A charged cavity near a planar dielectric interface: image Green's function and apparent surface charge

Model and conventions

SI units are used, and points are written r = (X, Y, Z). The plane Z = 0 separates medium 1 (Z > 0, relative permittivity ε₁ > 1) from medium 2 (Z < 0, relative permittivity ε₂ > 0). Both are linear, local, isotropic and uniform dielectrics without mobile charges, and each fills its half-space.

The solute is a point charge q at the centre c = (0, 0, z) of an empty spherical cavity of radius R. The cavity lies wholly in medium 1, so z > R. The distance from its centre is ρ = |r − c|. A star marks the mirror image in the plane, so that c* = (0, 0, −z).

The potential φ vanishes at infinity. Across each boundary, φ and ε ∂φ/∂n are continuous, where n is the normal and ε the local relative permittivity. By the uniqueness theorem of electrostatics, a potential that has the right sources and meets these conditions is the solution.

Four abbreviations recur:

  C = q²/(4πε₀)
  k = (ε₁ − ε₂)/(ε₁ + ε₂)
  λ = (ε₁ − 1)/(ε₁ + 1)
  ξ = R/(2z)

The premises give |k| < 1, 0 < λ < 1 and 0 < ξ < 1/2. Energies in Gaussian units follow by putting C = q².

Problem 1. The Green's function of the interface

Leave out the cavity and place a charge q at a point r′ in medium 1, at height z′. Write its potential as q Gₑ(r, r′)/(4πε₀).

(a) Find Gₑ on both sides of the plane.
(b) Find the bound charge on the plane.

Solution

(a) In medium 1 the potential must have the singularity of a charge screened by ε₁. Any further term must be harmonic there, which allows a source at the mirror point r′*. In medium 2 the potential must be harmonic, which allows a source at r′. We therefore try

  Gₑ = (1/ε₁) [1/|r − r′| + A/|r − r′*|]  for Z > 0,
  Gₑ = A′/(ε₁|r − r′|)  for Z < 0.

A point of the plane has the same distance d from r′ and from r′*. Continuity of the potential gives 1 + A = A′.

On the plane, the Z derivative of 1/|r − r′| is z′/d³ and that of 1/|r − r′*| is −z′/d³. Continuity of ε ∂φ/∂Z gives ε₁(1 − A) = ε₂A′.

Neither condition contains d, so one pair of constants serves the whole plane: A = k and A′ = 1 + k = 2ε₁/(ε₁ + ε₂). Hence

  Gₑ(r, r′) = 1/(ε₁|r − r′|) + (ε₁ − ε₂)/[ε₁(ε₁ + ε₂)|r − r′*|]  for Z > 0,  (1)

  Gₑ(r, r′) = 2/[(ε₁ + ε₂)|r − r′|]  for Z < 0.  (2)

(b) The field component E_Z just above the plane is −(1 − k) q z′/(4πε₀ε₁d³). Just below it is −(1 + k) q z′/(4πε₀ε₁d³). By Gauss's law the bound charge per area is ε₀ times the upper value minus the lower one:

  σ_plane = k q z′/(2πε₁d³).

With η the distance along the plane from the foot of the charge, d² = η² + z′². Integration with the area element 2πη dη gives the total kq/ε₁. The image term of (1) is thus the potential, in medium 1, of the bound charge on the plane. For ε₂ > ε₁ this charge is opposite in sign to q.

Problem 2. The Born term and the image term

Define the reaction potential φ_R inside the cavity as φ − q/(4πε₀ρ). Define ΔG as the reversible work, at constant temperature, of charging the solute in the cavity minus the same work in vacuum.

(a) Express ΔG through φ_R.
(b) Evaluate it without the interface, that is, for k = 0.
(c) Add the image potential of Problem 1 and find the resulting energy. Which boundary condition is left unsatisfied?

Solution

(a) Raise the charge as tq, with t going from 0 to 1. The media are linear, so the reaction potential at the centre is tφ_R(c). Bringing in the next portion q dt costs the extra work tφ_R(c) q dt, and the integral over t gives

  ΔG = (1/2) q φ_R(c).  (3)

(b) By spherical symmetry and Gauss's law, the potential outside the cavity is q/(4πε₀ε₁ρ). Inside it is q/(4πε₀ρ) plus a constant φ_R. Continuity at ρ = R fixes φ_R = −q(1 − 1/ε₁)/(4πε₀R), and (3) gives the Born term

  ΔG_Born = −[C/(2R)] (1 − 1/ε₁).  (4)

(c) Add the potential

  ψ(r) = kq/(4πε₀ε₁|r − c*|)

to the solution of part (b), both inside and outside the cavity, and use (2) in medium 2. Outside the cavity this is the potential of Problem 1, so the conditions on the plane hold. The potential also stays continuous on the sphere.

The centre is a distance 2z from c*, so φ_R(c) gains kq/(8πε₀ε₁z). By (3) the energy gains the image term

  ΔG_img = Ck/(4ε₁z) = C(ε₁ − ε₂)/[4zε₁(ε₁ + ε₂)].  (5)

The same value follows from the force. The image pushes the charge along +Z with the force Ck/(4ε₁z²), and the work done against this force in coming from infinity to the height z is Ck/(4ε₁z).

The flux condition on the sphere is left unsatisfied. The derivative ∂ψ/∂n is the same on both sides, but it is multiplied by 1 inside and by ε₁ outside. The mismatch is (ε₁ − 1) ∂ψ/∂n, and removing it requires a further charge on the cavity wall.

Problem 3. The apparent surface charge

Let g = ε₁Gₑ, so that g(r, r′) = 1/|r − r′| + k/|r − r′*| in the upper half-space. Represent the potential by the solute charge and an apparent surface charge σ on the cavity wall:

  φ(r) = [1/(4πε₀)] [q g(r, c) + ∮ σ(s′) g(r, s′) dA′].  (6)

Here s and s′ denote points of the wall, and the normal n points out of the cavity.

(a) Derive the integral equation for σ.
(b) Find the total apparent charge Q.
(c) Express ΔG through σ, and evaluate the contribution of the uniform part of σ.

Solution

(a) Each source in (6) lies in the upper half-space and enters through the Green's function of Problem 1. The conditions on the plane therefore hold for any σ, and no unknown charge is needed on the plane. Near c the potential behaves as q/(4πε₀ρ), as it must in an empty cavity. The potential of a surface charge is continuous across its surface. The remaining requirement is the flux condition on the wall,

  E_in = ε₁ E_out,

where E_in and E_out are the normal components of the field just inside and just outside.

Let E_n be the normal field obtained by differentiating under the integral in (6) with the field point s on the wall:

  E_n(s) = −[1/(4πε₀)] [q ∂g(s, c)/∂n + ∮ σ(s′) ∂g(s, s′)/∂n dA′].

The derivatives act on the first argument. The jump relations for a charge layer on a smooth surface read E_out = E_n + σ/(2ε₀) and E_in = E_n − σ/(2ε₀). Inserting them in the flux condition gives (1 − ε₁)E_n = (1 + ε₁)σ/(2ε₀), or σ = −2ε₀λE_n. The equation for the apparent charge is therefore

  σ(s) = [λ/(2π)] [q ∂g(s, c)/∂n + ∮ σ(s′) ∂g(s, s′)/∂n dA′].  (7)

Medium 2 enters this equation through the image term of the kernel g.

(b) Gauss's law on a sphere just inside the wall gives ε₀∮E_in dA = q. The jump relations and the flux condition give σ = ε₀(E_out − E_in) = −ε₀(1 − 1/ε₁)E_in. Integration over the wall yields

  Q = −q(1 − 1/ε₁).  (8)

This total does not depend on z or on ε₂. The interface redistributes the apparent charge without changing its sum, and the solute and the wall together carry q + Q = q/ε₁.

(c) Subtract q/(4πε₀ρ) from (6), set r = c and use (3):

  ΔG = [q/(8πε₀)] [kq/(2z) + ∮ σ(s′) g(c, s′) dA′].  (9)

The uniform part of σ is Q/(4πR²). Through the direct term of g it contributes Q/R to the integral. Its mirror image is a uniformly charged sphere around c*, which by the shell theorem acts at c like a point charge and contributes kQ/(2z). The square bracket becomes

  Q/R + k(q + Q)/(2z).

With (8), the first term gives ΔG_Born and the second gives ΔG_img. Any correction to the sum of (4) and (5) thus comes from the non-uniform part of σ.

Problem 4. Solving for the apparent charge

Measure the polar angle θ at c from the direction that points toward the plane. The system is symmetric about this axis, so σ can be expanded in Legendre polynomials Pₗ. With the uniform part fixed by (8), write

  σ(θ) = [q/(4πR²)] [−(1 − 1/ε₁) + (1/ε₁) Σ_{l≥1} (2l + 1) aₗ Pₗ(cos θ)].  (10)

Find linear equations for the numbers aₗ, and express ΔG through their solution.

Solution

Step 1: the direct potential. Put φ₀ = q/(4πε₀ε₁R) and a₀ = 1. By the Legendre expansion of 1/|r − s′|, a surface charge σₗPₗ produces the potential σₗRPₗ/[ε₀(2l + 1)], multiplied by (ρ/R)^l inside the sphere and by (R/ρ)^(l+1) outside. The solute and the wall together therefore give, through the direct term of g,

  φ_dir = φ₀ Σ_{l≥0} aₗ (R/ρ)^(l+1) Pₗ(cos θ)  for ρ > R.  (11)

Inside the cavity, the component of φ_dir with l ≥ 1 is φ₀ aₗ (ρ/R)^l Pₗ(cos θ).

Step 2: the image potential. The image term of g produces k times the mirror image of (11):

  φ_img = kφ₀ Σ_{n≥0} aₙ (R/ρ*)^(n+1) Pₙ(cos θ*).

Here ρ* is the distance from c*, and θ* is the angle at c* measured from the direction toward the plane. From here on, n is a summation index.

Each term is harmonic for ρ < 2z and symmetric about the axis, so it is a series in ρ^l Pₗ(cos θ). The coefficients can be read off on the axis between c and c*, where θ = θ* = 0, ρ* = 2z − ρ and each Legendre polynomial equals 1. The binomial series for (2z − ρ)^(−n−1) then gives

  Pₙ(cos θ*)/(ρ*)^(n+1) = Σ_{l≥0} B(l, n) ρ^l Pₗ(cos θ)/(2z)^(l+n+1),  (12)

with B(l, n) = (l + n)!/(l! n!). In and near the cavity, therefore,

  φ_img = φ₀ Σ_{l≥0} bₗ (ρ/R)^l Pₗ(cos θ),
  bₗ = k Σ_{n≥0} B(l, n) ξ^(l+n+1) aₙ.  (13)

Step 3: the flux condition. Equation (7) is equivalent to E_in = ε₁E_out, which can be imposed for each l separately. For l = 0 it is met by (8). For l ≥ 1, the radial derivative of the potential at the wall, in units of φ₀Pₗ/R, is l(aₗ + bₗ) inside and l bₗ − (l + 1)aₗ outside. Thus

  l(aₗ + bₗ) = ε₁[l bₗ − (l + 1)aₗ],

whose solution is

  aₗ = fₗ bₗ,  fₗ = l(ε₁ − 1)/[l + (l + 1)ε₁].  (14)

Dividing the numerator and the denominator by l gives fₗ = (ε₁ − 1)/(ε₁ + 1 + ε₁/l). The response factors fₗ are therefore positive and increase with l toward λ. The first two are

  f₁ = (ε₁ − 1)/(2ε₁ + 1),  f₂ = 2(ε₁ − 1)/(3ε₁ + 2).

Combining (13) with (14) and separating the term n = 0 gives the linear system

  aₗ − k fₗ Σ_{n≥1} B(l, n) ξ^(l+n+1) aₙ = k fₗ ξ^(l+1),  l ≥ 1.  (15)

Step 4: the energy. At the centre, the direct potentials with l ≥ 1 vanish. The uniform part of σ gives the Born term, and the image potential equals φ₀b₀. By (3),

  ΔG = ΔG_Born + C b₀/(2ε₁R),  b₀ = kξ + k Σ_{n≥1} ξ^(n+1) aₙ.

The term kξ reproduces (5). The remainder defines the cavity term:

  ΔG = ΔG_Born + ΔG_img + ΔG_cav,
  ΔG_cav = [Ck/(2ε₁R)] Σ_{n≥1} ξ^(n+1) aₙ.  (16)

Problem 5. The cavity correction at large distance

(a) Expand ΔG_cav in powers of R/z.
(b) Express the leading term through the polarizability of the cavity.
(c) Find the force on the cavity at fixed R and q.

Solution

(a) Solve (15) by iteration; Problem 6 shows that the iteration converges. The first pass gives aₗ = k fₗ ξ^(l+1). Its contribution to b₀ is

  k² Σ_{l≥1} fₗ ξ^(2l+2) = k²f₁ξ⁴ + k²f₂ξ⁶ + O(ξ⁸).

The second pass adds k² fₗ Σ_{n≥1} B(l, n) fₙ ξ^(l+2n+2) to aₗ. Its lowest contribution to b₀ has l = n = 1, where B(1, 1) = 2, and equals 2k³f₁²ξ⁷. Each further pass raises the lowest power of ξ by three. Hence

  b₀ = kξ + k²f₁ξ⁴ + k²f₂ξ⁶ + 2k³f₁²ξ⁷ + O(ξ⁸).

With ξ = R/(2z) this gives

  ΔG_cav = (C/ε₁) [k²f₁R³/(32z⁴) + k²f₂R⁵/(128z⁶) + k³f₁²R⁶/(128z⁷) + O(R⁷/z⁸)].  (17)

The electrostatic free energy of the solute near the interface is therefore

  ΔG = −[C/(2R)] (1 − 1/ε₁)
     + C(ε₁ − ε₂)/[4zε₁(ε₁ + ε₂)]
     + Ck²(ε₁ − 1)R³/[32ε₁(2ε₁ + 1)z⁴]
     + O(R⁵/z⁶).  (18)

The Born term does not depend on z, and the image term does not depend on R. There is no term in R/z² or R²/z³, so the first term that contains both lengths is of order R³/z⁴. We call this third term ΔG_dip.

(b) The l = 1 part of (13) is a uniform field. Its component along θ = 0 is E₀ = −φ₀b₁/R. The l = 1 part of (11) is the potential p cos θ/(4πε₀ε₁ρ²) of a dipole p = qRa₁ embedded in medium 1. Since a₁ = f₁b₁, the polarizability of the cavity is

  α = p/E₀ = −4πε₀ε₁R³f₁.

It is negative because the cavity has a lower permittivity than its surroundings. To leading order b₁ = kξ², so the field has the magnitude |kq|/(16πε₀ε₁z²). Substitution gives

  −(1/2)αE₀² = Ck²f₁R³/(32ε₁z⁴) = ΔG_dip.

The leading correction is thus the energy of the polarizable cavity in the field of the image charge. The factor R³ comes from the polarizability and the factor 1/z⁴ from the square of the field.

(c) The force along +Z is

  F = −dΔG/dz = Ck/(4ε₁z²) + Ck²f₁R³/(8ε₁z⁵) + O(R⁵/z⁷).

The first term attracts the solute to the plane if ε₂ > ε₁ and repels it if ε₂ < ε₁. The second term is repulsive in both cases, because it contains k².

Problem 6. Sign and size of the cavity term at any distance

Take k ≠ 0. Show that the iteration of (15) converges for all z > R and that ΔG_cav is positive. Find an upper bound on ΔG_cav/|ΔG_img|.

Solution

For l, n ≥ 1 define

  uₗ = aₗ/√fₗ,  vₗ = √fₗ ξ^(l+1),  Mₗₙ = √(fₗfₙ) B(l, n) ξ^(l+n+1).

The matrix M is symmetric and has positive entries. Equation (15) becomes (1 − kM)u = kv, where 1 is the unit matrix, and the sum in (16) is the scalar product of v and u. Therefore

  ΔG_cav = [Ck²/(2ε₁R)] vᵀ(1 − kM)⁻¹v.  (19)

By Schur's test, the norm of a symmetric matrix with non-negative entries does not exceed its largest row sum. Replace each fₗ by the larger number λ, include the term n = 0 and sum the binomial series:

  Σ_{n≥1} Mₗₙ < λ Σ_{n≥0} B(l, n) ξ^(l+n+1) = λ [ξ/(1 − ξ)]^(l+1).

For ξ < 1/2 the ratio ξ/(1 − ξ) is less than 1, so the right side is largest at l = 1. The norm of M is therefore at most

  μ = λξ²/(1 − ξ)² < λ < 1.

Since |k|μ < 1, the Neumann series 1 + kM + k²M² + … converges to (1 − kM)⁻¹. Its successive terms are the passes of the iteration in Problem 5.

The spectrum of 1 − kM lies between 1 − |k|μ and 1 + |k|μ. The quadratic form in (19) thus lies between vᵀv/(1 + |k|μ) and vᵀv/(1 − |k|μ).

The sum vᵀv = Σ_{l≥1} fₗ ξ^(2l+2) is larger than its first term f₁ξ⁴. It is smaller than the geometric series obtained by replacing fₗ with λ, whose sum is λξ⁴/(1 − ξ²). It follows that

  ΔG_dip/(1 + |k|μ) < ΔG_cav < Ck²λξ⁴/[2ε₁R(1 − ξ²)(1 − |k|μ)].  (20)

The lower bound is positive, so the cavity term raises the free energy for either sign of k. Dividing the upper bound by |ΔG_img| = C|k|ξ/(2ε₁R) gives

  ΔG_cav/|ΔG_img| < |k|λξ³/[(1 − ξ²)(1 − |k|μ)].  (21)

The right side increases with ξ. Its value at ξ = 1/2, where μ = λ, therefore bounds the ratio for every z > R:

  ΔG_cav/|ΔG_img| < |k|λ/[6(1 − |k|λ)].  (22)

Problem 7. A charged void in SiO₂ near the silicon interface

Medium 2 is silicon, treated as a dielectric without mobile carriers. Its static dielectric constant at 300 K is ε₂ = 11.7 (compiled value, Ioffe Institute). Medium 1 is a model oxide that stands for a thick SiO₂ layer, with an assumed permittivity ε₁ = 4.0. It contains a spherical void of assumed radius R = 0.5 nm, with one positive elementary charge at its centre. The results below belong to this model, since they rest on the two assumed parameters.

(a) Find the Born term, and bound the cavity term for all z > R.
(b) Find the shift W(z) = ΔG − ΔG_Born caused by the interface, for the centre at heights of 0.6, 1, 2 and 4 nm.
(c) At z = 1 nm, compare the apparent charge at the two poles of the void with its uniform part.
(d) Let a void be either neutral or singly charged, in equilibrium with one reservoir of charge at 300 K. Take the voids to be independent, with no applied field, and take all other contributions to the free energy of charging to be independent of z. How does the interface change the ratio of charged to neutral voids?

Solution

(a) The constants of the model are

  C = 1.44 eV nm,  k = −0.490,  λ = 0.600,  f₁ = 0.333.

Equation (4) gives ΔG_Born = −1.08 eV. Silicon has the higher permittivity, so k is negative and the image term lowers the free energy:

  ΔG_img = −(44.1 meV nm)/z.

By (22), the cavity term is less than 6.9 % of the magnitude of the image term at every z > R. The shift W = ΔG_img + ΔG_cav is therefore negative at all these heights. The charged void has a lower free energy near the silicon than deep in the oxide.

(b) The image term follows from (5) and ΔG_dip from the third term of (18). For ΔG_cav we solve (15) with l and n running from 1 to 10 and insert the result in (16). At the smallest height, raising this cut-off to 14 changes ΔG_cav by less than one part in a million. The energies below are in meV.

  z (nm) | ξ | ΔG_img | ΔG_dip | ΔG_cav | W
  0.6 | 0.417 | −73.6 | 0.870 | 1.07 | −72.5
  1 | 0.250 | −44.1 | 0.113 | 0.122 | −44.0
  2 | 0.125 | −22.1 | 0.00705 | 0.00719 | −22.1
  4 | 0.0625 | −11.0 | 4.40 × 10⁻⁴ | 4.43 × 10⁻⁴ | −11.0

The ratio ΔG_cav/ΔG_dip falls from 1.226 at the smallest height to 1.005 at the largest, in line with the limit 1 required by (17).

At the smallest height, (20) confines the cavity term to the range from 0.756 to 2.23 meV, and the computed value lies inside it. There the cavity term cancels 1.4 % of the image term, and the whole electrostatic free energy is ΔG = −1.15 eV.

The height z runs in the figure from just above R to 4 nm, and the cavity term and its two bounds (20) are plotted in units of ΔG_dip, with R = 0.5 nm, ε₁ = 4.0 and ε₂ = 11.7 held fixed. The cavity term stays between the bounds and exceeds ΔG_dip appreciably only when the void is close to the silicon, where the higher multipoles contribute. With growing height the cavity term and the lower bound both approach ΔG_dip, while the upper bound tends to λ/f₁ = 1.80 times this value.

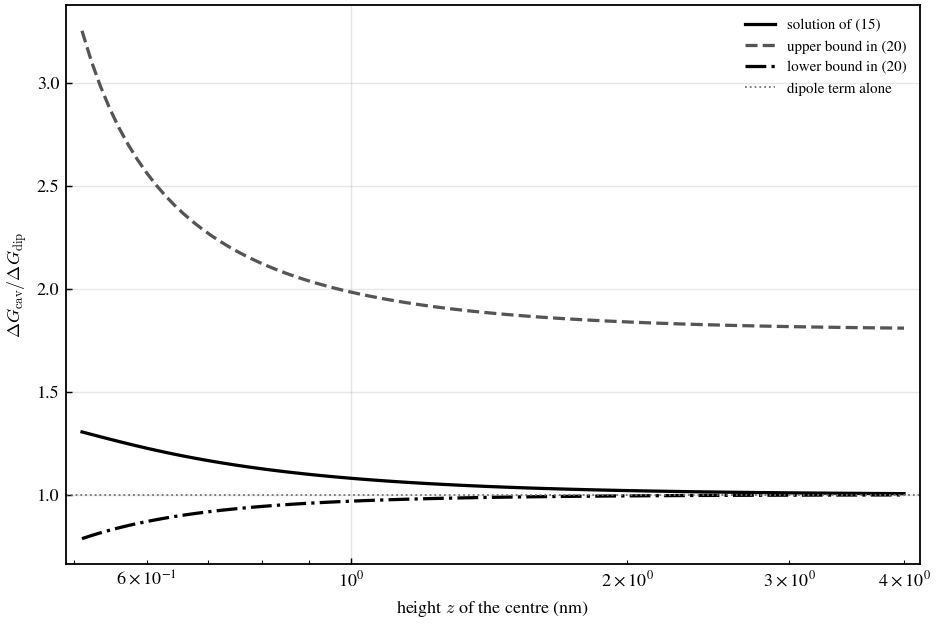

(c) Divide (10) by its uniform part:

  σ(θ)/[Q/(4πR²)] = 1 − [1/(ε₁ − 1)] Σ_{l≥1} (2l + 1) aₗ Pₗ(cos θ).

At the pole facing the silicon Pₗ = 1, and the ratio is 1.019. At the opposite pole Pₗ = (−1)^l, and the ratio is 0.994. The negative apparent charge is thus denser than average on the silicon side and thinner on the far side. By (8), its total remains −0.750 elementary charges.

(d) A neutral void produces no field, so its ΔG is zero at every height. The free energy of charging a void at height z therefore differs by W(z) from its value deep in the oxide. By the Boltzmann distribution, the ratio of charged to neutral voids is multiplied by

  exp[−W(z)/(k_B T)],

where k_B is Boltzmann's constant and k_B T = 25.9 meV. The factor is 16.5 at 0.6 nm, 5.49 at 1 nm, 2.35 at 2 nm and 1.53 at 4 nm.

The magnitude of the image term equals k_B T at the height

  z_T = C|k|/(4ε₁k_B T) = 1.71 nm,

which does not depend on the radius of the void. At this height, (21) limits the cavity term to 0.095 % of the magnitude of the image term. In the model oxide, a singly charged void centred between z = R and z_T thus has an image energy below −k_B T, and the cavity term cancels less than 6.9 % of it.